Residual copper after segregation gettering: limits and scaling

Mass balance

A wafer of thickness W holds copper at a uniform concentration C₀. A clean getter layer of thickness d covers its back face; W excludes this layer. During an anneal the copper redistributes until wafer and layer are in equilibrium, with uniform concentrations C and kC. The segregation coefficient k is thus the ratio layer/wafer at the anneal temperature. It is taken as independent of concentration, and no copper enters or leaves the pair.

Per unit area, the copper before and after is the same:

C₀W = CW + kCd

Division by CW gives

C/C₀ = 1/(1 + G), with G = kd/W.

For layers on both faces the balance gains one term per layer, so G = (k₁d₁ + k₂d₂)/W.

Dimensional analysis

The five quantities C, C₀, W, d and k involve two independent dimensions, concentration and length. They form three dimensionless groups: C/C₀, d/W and k. The mass balance merges the last two into G, the ratio of copper in the layer to copper in the wafer at equilibrium. C is proportional to C₀, so C₀ has no crossover.

Weak and strong gettering

Two identities separate the leading terms from their remainders:

1/(1 + G) = 1 − G + G²/(1 + G)
1/(1 + G) = 1/G − 1/G² + 1/[G²(1 + G)]

The first serves for G ≪ 1, the second for G ≫ 1. For each parameter, with the others fixed:

• Small k, small d or large W: C/C₀ ≈ 1 − kd/W. The leading correction to "no gettering" is linear in k and d.
• Large k, large d or small W: C/C₀ ≈ (W/kd)(1 − W/kd). The leading law is W/(kd), and its correction lowers the residue.

The crossover is G = 1, where half the copper remains. It lies at k = W/d, d = W/k or W = kd. The logarithmic slope

d ln C/d ln G = −G/(1 + G)

runs from 0 through −1/2 at the crossover to −1.

How does the residue pass from one leading law to the other? The plot shows C/C₀ against G, which combines k, d and W, together with the leading laws, 1 below the crossover and 1/G above it. The full result bends smoothly from one to the other and stays below both, with the widest gap, a factor of 2, at G = 1.

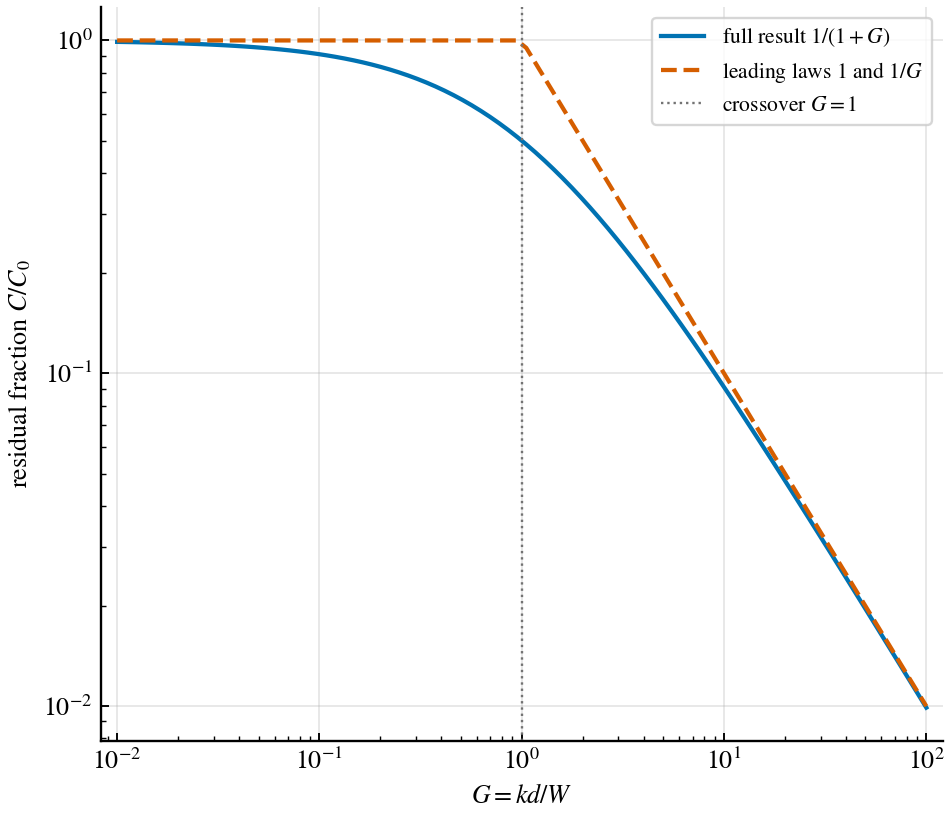

The layer concentration has its own limit. From kC = kC₀/(1 + kd/W), it tends to C₀W/d as k → ∞: all the copper is then in the layer.

Numbers for a polysilicon back layer

Take W = 725 µm, d = 1 µm and C₀ = 10¹² cm⁻³. The crossover coefficient is W/d = 725. Two assumed values of k show the two regimes; the results belong to this model.

Weak case, assumed k = 10:
G = 0.0138
C/C₀ = 0.98639; 1 − G = 0.98621

Strong case, assumed k = 10⁴:
G = 13.8
C/C₀ = 0.0676; 1/G = 0.0725; 1/G − 1/G² = 0.0672
C = 6.76 × 10¹⁰ cm⁻³ in the wafer, kC = 6.76 × 10¹⁴ cm⁻³ in the layer

In the strong case the crossover thickness is W/k = 72.5 nm. An identical second layer on the front face doubles G and lowers C/C₀ from 0.0676 to 0.0350.

Solving the balance for thickness gives the design rule

d = (W/k)(C₀/C − 1).

With the strong-case k, a residue of 1 % requires a total layer thickness of 7.18 µm.